Optimum radius ratio of a coaxial trench capacitor

A cylindrical trench of fixed radius b holds a conducting core of radius a, and a dielectric fills the space between core and trench wall. If the field in the dielectric may not exceed a fixed limit, the withstand voltage is greatest at b/a = e, and the stored energy is greatest at b/a = √e. Here e is the base of natural logarithms, and ln is the natural logarithm.

1. Premises and conventions

(P1) The electrodes are coaxial circular cylinders with 0 < a < b. The core surface r = a and the trench wall r = b are equipotentials. For a silicon trench this means that the wall is treated as a conductor, with no depletion layer in it.

(P2) The field does not vary along the axis. End regions are left out, and charge, capacitance and energy are stated per unit length, marked by a prime.

(P3) The dielectric is homogeneous, isotropic and linear, with permittivity ε = ε_r ε₀, and carries no free charge.

(P4) The dielectric withstands a field if its magnitude is at most E_m at every point. The limit E_m depends neither on a nor on the polarity.

(P5) The outer radius b, the permittivity ε and the limit E_m are fixed. The core radius a is free.

SI units are used. The voltage V is the potential of the core minus that of the wall, and it is taken as positive. The opposite polarity reverses the field but leaves its magnitude, and hence every result below, unchanged. Two dimensionless variables describe the geometry:

x = b/a > 1,   u = ln(b/a) > 0,   so that a = b/x = b exp(−u).   (1)

2. Field, voltage and capacitance

Without free charge, the potential φ in the dielectric obeys Laplace's equation. The boundary values depend on neither the angle nor the axial position. A potential that depends on r alone can therefore meet them, and by the uniqueness theorem for given boundary potentials it is the solution. The field is thus radial.

Let λ be the charge per unit length on the core. Gauss's law for a coaxial cylinder of radius r, with a < r < b, gives 2πr ε E(r) = λ, hence

E(r) = λ/(2πεr).   (2)

The voltage is the integral of this field from core to wall:

V = ∫ from a to b of E(r) dr = (λ/2πε) ln(b/a).   (3)

The capacitance per unit length is the ratio of charge to voltage:

C′ = λ/V = 2πε/ln(b/a) = 2πε/u.   (4)

Eliminating λ between (2) and (3) expresses the field through the voltage:

E(r) = V/[r ln(b/a)].   (5)

3. The field limit

By (5) the field falls as r grows, so its largest value lies at the core surface:

E(a) = V/[a ln(b/a)].   (6)

The condition of premise (P4) therefore reduces to E(a) ≤ E_m. The largest permitted voltage, called the withstand voltage, is

V_m = E_m a ln(b/a) = E_m b (ln x)/x.   (7)

The charge per unit length at this voltage follows from (2) at r = a:

λ_m = 2πε a E_m.   (8)

4. Stored energy at the field limit

In a linear dielectric the energy density is ½εE². For a given geometry it grows with the square of the charge, so the greatest permitted energy belongs to λ = λ_m. The field is then E(r) = E_m a/r. Integration over rings of area 2πr dr gives

W′ = ∫ from a to b of ½ε (E_m a/r)² 2πr dr
   = πε E_m² a² ∫ from a to b of dr/r
   = πε E_m² a² ln(b/a).   (9)

The same value follows from the capacitance, since ½C′V_m² = ½ (2πε/u)(E_m a u)² = πε E_m² a² u. In terms of x,

W′ = πε E_m² b² (ln x)/x².   (10)

Equations (7) and (10) have the same form. Both are a fixed factor times (ln x)/xⁿ, with n = 1 for the voltage and n = 2 for the energy.

5. The maximum of (ln x)/xⁿ

Let n > 0 and define f_n(x) = (ln x)/xⁿ for x > 1. The derivative is

df_n/dx = (1 − n ln x)/xⁿ⁺¹.   (11)

The denominator is positive. The numerator is positive for ln x < 1/n, zero at ln x = 1/n and negative for ln x > 1/n. The function therefore rises up to

x = exp(1/n)   (12)

and falls beyond it. This point is the single global maximum, and the value there is

f_n = (1/n)/e = 1/(ne).   (13)

An inequality confirms this without a derivative of f_n. For every y > 0, ln y ≤ y − 1, with equality at y = 1 alone. Setting y = xⁿ/e gives n ln x − 1 ≤ xⁿ/e − 1, hence (ln x)/xⁿ ≤ 1/(ne). Equality requires xⁿ = e, which is (12) again.

6. The two optimum ratios

For n = 1, equations (7), (12) and (13) give the greatest withstand voltage:

b/a = e,   V_m = E_m b/e.   (14)

For n = 2, equations (10), (12) and (13) give the greatest stored energy:

b/a = √e,   W′ = πε E_m² b²/(2e).   (15)

Neither ratio depends on b, ε or E_m, because these quantities enter (7) and (10) as factors that do not contain x.

The order of the two optima follows from the charge. The energy can be written W′ = ½λ_m V_m, and its derivative with respect to a is

dW′/da = ½ [V_m dλ_m/da + λ_m dV_m/da].   (16)

At the voltage optimum a = b/e the second term vanishes. The first is positive, since (8) gives dλ_m/da = 2πεE_m. A slightly thicker core than that of the voltage optimum thus stores more energy: the permitted charge rises in first order, while the withstand voltage is stationary.

7. Comparison of the two designs

At the energy optimum u = ½. Equations (4) and (7) then give

C′ = 4πε,   V_m = E_m b/(2√e).   (17)

At the voltage optimum u = 1, and equations (4) and (10) give

C′ = 2πε,   W′ = πε E_m² b²/e².   (18)

The energy-optimum design therefore has twice the capacitance of the voltage-optimum design. Its withstand voltage is the fraction √e/2 of the greatest one. Conversely, the voltage-optimum design stores the fraction 2/e of the greatest energy. These ratios agree with W′ = ½C′V_m²: going from the voltage optimum to the energy optimum multiplies C′ by 2 and V_m² by e/4, and hence the energy by e/2.

V_m and W′, each relative to its maximum, are plotted against the radius ratio b/a, with b, ε and E_m held fixed. The energy peaks at √e, where the voltage is still rising and has reached the fraction 0.824 of its maximum. At the voltage peak, b/a = e, the energy has already fallen to the fraction 0.736 of its own.

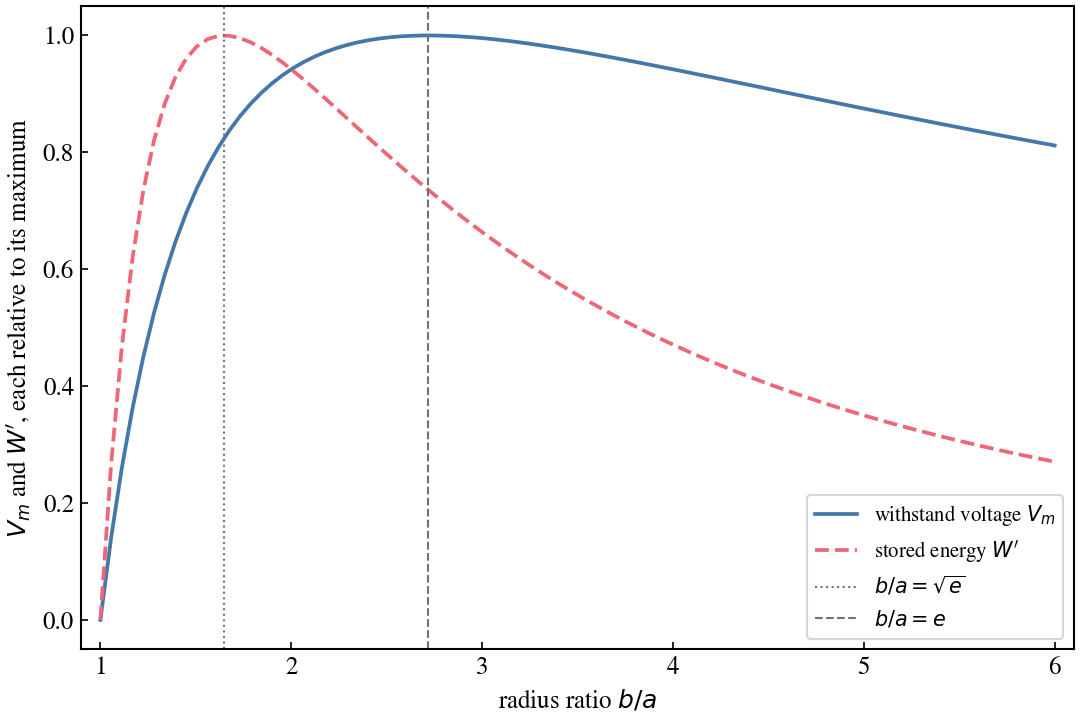

8. Two ways to count energy density

Where the field magnitude is at most E_m, the energy density is at most ½εE_m². Dividing (15) by the full trench cross-section πb² gives

W′/(πb²) = (1/e) · ½εE_m².   (19)

The best coaxial design thus reaches the fraction 1/e of that bound, with the area of the core counted as part of the trench.

A different result appears if the energy is divided by the area of the dielectric alone. With s = x² = b²/a², equation (9) gives

W′/[π(b² − a²)] = ½εE_m² (ln s)/(s − 1).   (20)

The last factor has the integral form

(ln s)/(s − 1) = ∫ from 0 to 1 of dt/[1 + t(s − 1)].   (21)

For every t > 0 the integrand falls as s grows, so the factor falls too. It tends to 1 as s tends to 1. The mean density in the dielectric therefore has no maximum at a finite layer thickness; it approaches ½εE_m² as the layer becomes thin. The ratio √e belongs to the energy of a trench of fixed outer radius, not to the energy per volume of dielectric.

9. A prescribed operating voltage

Suppose that the capacitor must work at a prescribed voltage U. By (6) the field limit requires U ≤ E_m a u. With a = b exp(−u) this becomes

u exp(−u) ≥ ν,   where ν = U/(E_m b).   (22)

The left side is f₁ written in terms of u. It rises from 0 to 1/e on 0 < u ≤ 1 and falls beyond u = 1. No core radius is permitted if ν > 1/e. If 0 < ν ≤ 1/e, the smallest permitted u is the root of

u exp(−u) = ν,   0 < u ≤ 1.   (23)

At fixed U both the capacitance 2πε/u and the energy πεU²/u fall as u grows. Equation (23) therefore gives the design with the greatest capacitance and the greatest energy at that voltage. Its core radius lies in the range b/e ≤ a < b.

If U is now varied as well, inserting U = E_m b u exp(−u) into πεU²/u gives πεE_m²b² u exp(−2u). This is (10) again, and its maximum is at u = ½. The best operating voltage for energy storage is thus E_m b/(2√e), in agreement with (17).

10. Sinusoidal operation

Let the voltage be v(t) = V_m cos ωt, without bias. Two further premises are made: the field follows the voltage quasi-statically, and E_m limits the instantaneous field at every frequency considered. The current per unit length is C′ dv/dt, and the instantaneous power per unit length is

p′(t) = v C′ dv/dt = −ωC′V_m² sin ωt cos ωt = −ωW′ sin 2ωt.   (24)

Here W′ = ½C′V_m² is the peak stored energy. At fixed ω the amplitude of the exchanged power is ωW′, so it too is greatest at b/a = √e.

11. Effect of an error in the core radius

Let a₀ = b exp(−1/n) be the optimum core radius for n = 1 or n = 2, and let the actual radius be a = a₀(1 + η), with a < b. Then u = 1/n − ln(1 + η). Dividing f_n = u exp(−nu) by its maximum 1/(ne) gives

f_n/f_n,max = (1 + η)ⁿ [1 − n ln(1 + η)].   (25)

Expansion for small η uses ln(1 + η) = η − η²/2 + …. The terms linear in η cancel, as they must at a maximum, and

f_n/f_n,max = 1 − n²η²/2 + terms of order η³.   (26)

The relative loss of energy is 2η² to leading order, and that of withstand voltage is η²/2. For equal relative radius errors, each taken from its own optimum, the leading energy loss is four times the leading voltage loss.

12. Numerical illustration

Consider a silicon trench of outer radius b = 500 nm with a model oxide standing for the SiO₂ filling between core and wall. Its relative permittivity is assumed to be ε_r = 3.9, and its field limit is assumed to be E_m = 0.5 V/nm. The electrical values below are results of this model.

Energy optimum. The ratio is b/a = √e = 1.649. The core radius is 303 nm, and the oxide thickness b − a is 197 nm. Equation (17) gives a withstand voltage of 75.8 V and a capacitance of 4.34 × 10⁻¹⁰ F/m. Equation (15) gives a stored energy of 1.25 × 10⁻⁶ J/m. The field falls from 0.5 V/nm at the core to 0.303 V/nm at the trench wall.

Voltage optimum. The ratio is b/a = e = 2.718. The core radius is 184 nm, and the oxide thickness is 316 nm. The withstand voltage rises to 92.0 V, the capacitance is 2.17 × 10⁻¹⁰ F/m, and the stored energy is 9.18 × 10⁻⁷ J/m.

Prescribed voltage. For U = 50 V, equation (22) gives ν = 0.200, and the root of (23) is u = 0.259. The core radius is 386 nm, and the oxide thickness is 114 nm. The capacitance is 8.37 × 10⁻¹⁰ F/m, larger than at the energy optimum, while the stored energy of 1.05 × 10⁻⁶ J/m is smaller.

Radius error. If the core radius is 10 percent above its optimum value, equation (25) leaves the fraction 0.979 of the greatest energy for n = 2, and the fraction 0.995 of the greatest withstand voltage for n = 1.

For this trench, the greatest stored energy of 1.25 × 10⁻⁶ J/m thus requires a core radius of 303 nm, and the greatest withstand voltage of 92.0 V requires a core radius of 184 nm.